\section{Exponential noise gain in thermal deconvolution}

\subsection{From the reflectance record to a convolution}

A constant power step $P$ is applied at $t=0$ to a model GaN transistor. The temperature rise at the observed point is $\Delta T(t)=P\,Z(t)$, where $Z$ is the thermal impedance. The thermal response is taken as linear, and the relative reflectance change as $\kappa\,\Delta T$ with a known constant $\kappa$. Division of the reflectance record by $\kappa P$ then gives $Z(t)$, and a relative error of the slope of the record becomes the same relative error of the slope of $Z$.

Let $t_0$ be a reference time, and let
\begin{equation}
z=\ln(t/t_0),\qquad \zeta=\ln(\tau/t_0).
\end{equation}
The time-constant spectrum $R(\zeta)\ge 0$ is the thermal resistance per unit of $\zeta$. It has the unit K/W, because $\zeta$ is a pure number. Each time constant $\tau$ contributes a response $1-e^{-t/\tau}$, so that
\begin{equation}
Z(t)-Z(t_0)=\int_{-\infty}^{\infty}R(\zeta)\left[e^{-t_0/\tau}-e^{-t/\tau}\right]d\zeta ,
\qquad \tau=t_0e^{\zeta}.
\end{equation}
The difference converges for every bounded $R$, including a periodic one: the bracket vanishes doubly exponentially for $\zeta\to-\infty$ and as $e^{-\zeta}$ for $\zeta\to\infty$. Differentiation with respect to $z$ gives
\begin{equation}
g(z)\equiv\frac{dZ}{dz}=\int_{-\infty}^{\infty}R(\zeta)\,w(z-\zeta)\,d\zeta,
\qquad w(x)=e^{x-e^{x}} .
\label{eq:conv}
\end{equation}
The substitution $s=e^x$ shows that $\int w\,dx=\int_0^\infty e^{-s}ds=1$. The slope is therefore a weighted average of the spectrum, and deconvolution has to undo this averaging.

\subsection{Three basis functions}

Take a spectrum with a mean and one angular frequency $u>0$ on the logarithmic time axis:
\begin{equation}
R(\zeta)=r_0+a\cos u\zeta+b\sin u\zeta .
\label{eq:model}
\end{equation}
Its minimum is $r_0-\sqrt{a^2+b^2}$, so the condition $R\ge0$ reads $\sqrt{a^2+b^2}\le r_0$. The constant is needed because a sinusoid without a mean is negative somewhere. Both phases are needed because the average shifts the phase, as the next step shows.

Put $\zeta=z-x$ in Eq.~\eqref{eq:conv} and define
\begin{equation}
A=\int_{-\infty}^{\infty}w(x)\cos ux\,dx,\qquad
B=\int_{-\infty}^{\infty}w(x)\sin ux\,dx .
\end{equation}
The addition theorems for $\cos u(z-x)$ and $\sin u(z-x)$ give
\begin{equation}
g(z)=r_0+p\cos uz+q\sin uz,\qquad
\begin{pmatrix}p\\q\end{pmatrix}
=M\begin{pmatrix}a\\b\end{pmatrix},\qquad
M=\begin{pmatrix}A&-B\\B&A\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The three functions $1$, $\cos uz$ and $\sin uz$ thus form a closed set under the convolution. The mean passes unchanged. The other two components are rotated and multiplied by a common factor, since
\begin{equation}
M^{T}M=(A^2+B^2)\begin{pmatrix}1&0\\0&1\end{pmatrix}.
\end{equation}

The factor follows from the substitution $s=e^x$:
\begin{equation}
A+iB=\int_{-\infty}^{\infty}e^{x-e^x}e^{iux}\,dx
=\int_0^\infty s^{iu}e^{-s}\,ds=\Gamma(1+iu).
\end{equation}
With $\Gamma(1+iu)=iu\,\Gamma(iu)$ and the reflection formula $\Gamma(v)\Gamma(1-v)=\pi/\sin\pi v$ at $v=iu$,
\begin{equation}
A^2+B^2=\Gamma(1+iu)\Gamma(1-iu)
=\frac{i\pi u}{\sin(i\pi u)}=\frac{\pi u}{\sinh\pi u}.
\label{eq:modulus}
\end{equation}
The right-hand side is positive, so $M$ can be inverted:
\begin{equation}
\begin{pmatrix}a\\b\end{pmatrix}
=G^2\begin{pmatrix}A&B\\-B&A\end{pmatrix}
\begin{pmatrix}p\\q\end{pmatrix},\qquad
G(u)=\sqrt{\frac{\sinh\pi u}{\pi u}} .
\label{eq:gain}
\end{equation}
An error $(\delta p,\delta q)$ of the slope components produces an error $(\delta a,\delta b)$ of the spectral components whose length is
\begin{equation}
\sqrt{\delta a^2+\delta b^2}=G(u)\sqrt{\delta p^2+\delta q^2}.
\label{eq:length}
\end{equation}
This holds for every direction of the error vector. The noise gain is $G(u)$.

Writing $\sinh\pi u=\tfrac12e^{\pi u}(1-e^{-2\pi u})$ separates the exponential growth:
\begin{equation}
G(u)=\frac{e^{\pi u/2}}{\sqrt{2\pi u}}\sqrt{1-e^{-2\pi u}} .
\label{eq:asym}
\end{equation}
The last root tends to 1 for $u\to\infty$. The series $\sinh(x)/x=\sum_{n\ge0}x^{2n}/(2n+1)!$ has positive coefficients, so $G$ increases with $u$ from $G(0)=1$. Doubling the frequency gives
\begin{equation}
\frac{G(2u)}{G(u)}=\sqrt{\frac{\sinh2\pi u}{2\sinh\pi u}}=\sqrt{\cosh\pi u}.
\label{eq:double}
\end{equation}

\subsection{Three samples and their noise}

The model has three unknowns, and three slope readings determine them. Place the readings at equal distances over one period, $z_k=2\pi k/(3u)$ with $k=0,1,2$. The readings $g_k$ yield
\begin{equation}
r_0=\frac{g_0+g_1+g_2}{3},\qquad
p=\frac{2g_0-g_1-g_2}{3},\qquad
q=\frac{g_1-g_2}{\sqrt3}.
\label{eq:samples}
\end{equation}
Let the three readings have independent errors of zero mean and equal standard deviation $\sigma$. Then $p$ and $q$ each have variance $2\sigma^2/3$, and their covariance is zero. Equation~\eqref{eq:gain} consists of a rotation and a multiplication by $G$, so $a$ and $b$ are also uncorrelated, with
\begin{equation}
\sigma_a=\sigma_b=\sqrt{\tfrac23}\,G(u)\,\sigma .
\label{eq:sigma}
\end{equation}
The factor $\sqrt{2/3}$ comes from the sampling and is already present in $\sigma_p$. The ratio $\sigma_a/\sigma_p$ is $G(u)$.

More readings reduce the sampling factor. For $N\ge3$ equally spaced readings over a period, the sums of $\cos^2uz_k$ and of $\sin^2uz_k$ are both $N/2$, and the three basis functions are mutually orthogonal on the sample points. Least squares then gives
\begin{equation}
\sigma_a=\sqrt{\frac2N}\,G(u)\,\sigma .
\label{eq:N}
\end{equation}
At fixed $\sigma$ and fixed $\sigma_a$, the required number of readings grows as $G^2$. By Eq.~\eqref{eq:double}, halving the period multiplies it by $\cosh\pi u$, apart from rounding to an integer and the minimum of three.

\subsection{Numbers for the transistor model}

The slope noise is 3 percent of the mean slope, $\sigma=\eta r_0$. A period of $d$ decades in time corresponds to $u=2\pi/(d\ln10)$. The table lists the gain, the relative noise $\sigma_a/r_0$ for three readings, and the smallest $N$ for which Eq.~\eqref{eq:N} gives $\sigma_a\le\epsilon r_0$ with a target $\epsilon$ of 10 percent.

\begin{center}
\begin{tabular}{ccccc}
\hline
period (decades) & $u$ & $G(u)$ & $\sigma_a/r_0$, $N=3$ & smallest $N$\\
\hline
2 & 1.36 & 2.91 & 0.0713 & 3\\
1 & 2.73 & 17.6 & 0.430 & 56\\
1/2 & 5.46 & 903 & 22.1 & 146619\\
\hline
\end{tabular}
\end{center}

At the period of two decades the gain is 2.91181, while the leading form $e^{\pi u/2}/\sqrt{2\pi u}$ gives 2.91209. Their ratio is the last root in Eq.~\eqref{eq:asym}.

The largest amplitude that a nonnegative spectrum of the form~\eqref{eq:model} can have is $r_0$. With three readings, the noise $\sigma_a$ reaches this amplitude at the frequency $u_*$ defined by
\begin{equation}
G(u_*)=\frac{1}{\eta}\sqrt{\frac32}.
\end{equation}
Because $G$ increases with $u$, there is one solution, $u_*=$ 3.33. It corresponds to a period of 0.820 decades. For any shorter period, the standard deviation of a component exceeds the largest admissible amplitude.

The noise of a spectral component rises steeply as the period shortens, and raising the number of readings from 3 to 300 moves its crossing with the largest admissible amplitude only from 0.820 to 0.555 decades. The curves show $\sigma_a/r_0$ from Eq.~\eqref{eq:N} against the period, with the slope noise fixed at 3 percent of the mean slope.

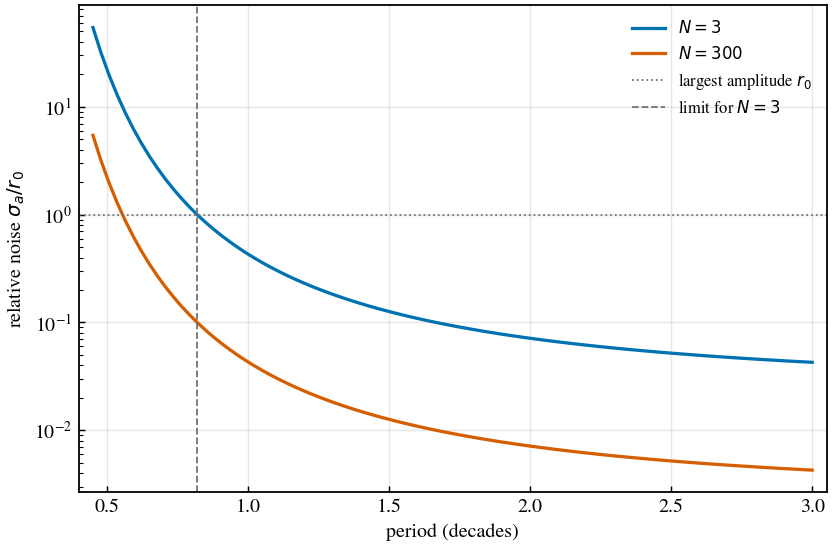

A single set of readings shows the mechanism. Let the period be one decade, so that the readings lie at $t_k=10^{k/3}t_0$. The mean spectrum is assumed to be $r_0=$ 2 K/W and the modulation amplitude $a=$ 1 K/W, with $b=0$. The convolution has the coefficients $A=$ 0.0411 and $B=$ 0.0395. The noise-free slopes are
\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & 0 & 1 & 2\\
\hline
$g_k$ (K/W) & 2.041 & 2.014 & 1.945\\
\hline
\end{tabular}
\end{center}
The amplitude of the slope modulation is $a/G=$ 0.0570 K/W, which is smaller than the noise $\sigma=$ 0.0600 K/W of one reading.

Now let the errors of the three readings be $+\sigma$, $0$ and $-\sigma$. Equation~\eqref{eq:samples} gives $\delta r_0=0$, $\delta p=\sigma$ and $\delta q=\sigma/\sqrt3$. The error vector of the slope has the length $2\sigma/\sqrt3=$ 0.0693 K/W. Inversion by Eq.~\eqref{eq:gain} returns
\begin{center}
\begin{tabular}{ccc}
\hline
component & assumed (K/W) & recovered (K/W)\\
\hline
$r_0$ & 2 & 2\\
$a$ & 1 & 2.18\\
$b$ & 0 & −0.291\\
\hline
\end{tabular}
\end{center}
The error vector of the spectrum has the length 1.22 K/W. The ratio of the two lengths is 17.6, equal to the gain at one decade in the first table. The recovered amplitude $\sqrt{a^2+b^2}=$ 2.20 K/W exceeds the recovered mean, so the recovered spectrum is negative over part of each period although the assumed one is positive everywhere.

\subsection{Comparison with the general statement}

For an integrable spectrum, define the Fourier transform by
\begin{equation}
\hat f(u)=\int_{-\infty}^{\infty}f(z)e^{-iuz}\,dz .
\end{equation}
The convolution theorem turns Eq.~\eqref{eq:conv} into $\hat g(u)=\Gamma(1-iu)\hat R(u)$. If an integrable error $n(z)$ is added to $g(z)$, the error of the recovered component is
\begin{equation}
\delta\hat R(u)=\frac{\hat n(u)}{\Gamma(1-iu)},\qquad
|\delta\hat R(u)|=\sqrt{\frac{\sinh\pi u}{\pi u}}\;|\hat n(u)|,\qquad u>0.
\label{eq:general}
\end{equation}
This is the factor of Eq.~\eqref{eq:length}. The convolution does not mix frequencies, so the model with one frequency contains the whole gain at that frequency. A general spectrum superposes such components, each with its own $G(u)$.

A continuous spectrum with a closed-form slope confirms the transfer factor. Let $r_c$ be a constant with the unit K/W and take
\begin{equation}
R(\zeta)=r_c\,e^{-\zeta}\exp(-e^{-\zeta}).
\end{equation}
With $s=e^{-\zeta}$ and $c=e^z$, Eq.~\eqref{eq:conv} becomes
\begin{equation}
g(z)=r_c\int_0^\infty c\,s\,e^{-(1+c)s}\,ds
=r_c\frac{e^z}{(1+e^z)^2}.
\end{equation}
The same substitution gives $\hat R(u)=r_c\Gamma(1+iu)$. Hence
\begin{equation}
\hat g(u)=r_c\Gamma(1-iu)\Gamma(1+iu)=r_c\frac{\pi u}{\sinh\pi u},
\qquad
\frac{|\hat R(u)|}{|\hat g(u)|}=\sqrt{\frac{\sinh\pi u}{\pi u}} .
\end{equation}
The periodic model and this integrable spectrum have the same ratio of spectral component to slope component. In both, recovering the component at $u$ multiplies its slope noise by $G(u)$, with the leading growth $e^{\pi u/2}/\sqrt{2\pi u}$.